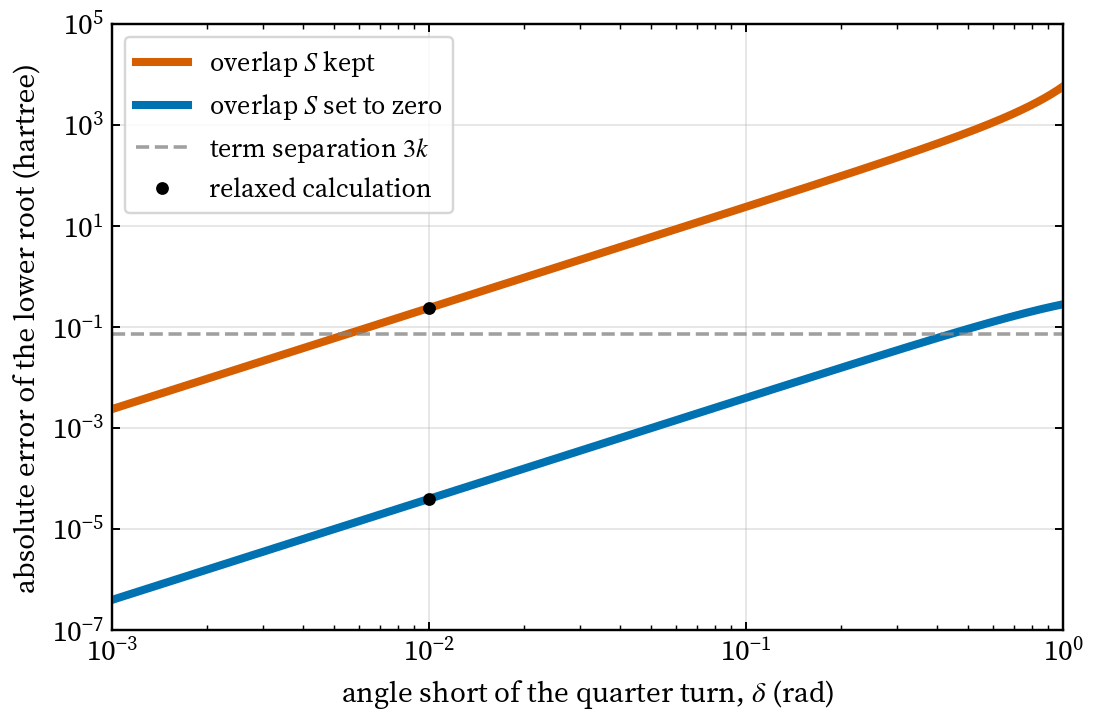

**Claim:** "Keeping the exact overlap between two states can only improve the energy. If the overlap is tiny, it hardly matters anyway."

**Where it fails:** Find where the orange curve meets the dashed line, the calculated separation of the $^1S$ and $^1D$ terms of selenium. Square that angle: the overlap $S\approx\delta^2$ is only about $3\times10^{-5}$, yet keeping it causes an error as large as the separation itself.

The two states are Hartree–Fock determinants of the atom, one rotated by almost a quarter turn against the other. Their coupling $H$ has been simplified by dropping the terms that vanish at the exact quarter turn. Those terms contain about $ES$, where $E\approx-2400$ hartree is the total energy. The lower root depends on $H-ES$, so $S$ must be dropped too. The large parts then cancel, leaving an error of about $0.4\,\delta^2$ hartree at small angles.

The curves neglect orbital relaxation; the black points include it and confirm the gap, a factor of 6000. Since both errors grow as $\delta^2$, the blue curve reaches the dashed line at an angle roughly $\sqrt{6000}\approx77$ times larger. Below about 0.04 rad, its error is under 1% of the separation. The orange error is still about 3% at the left edge.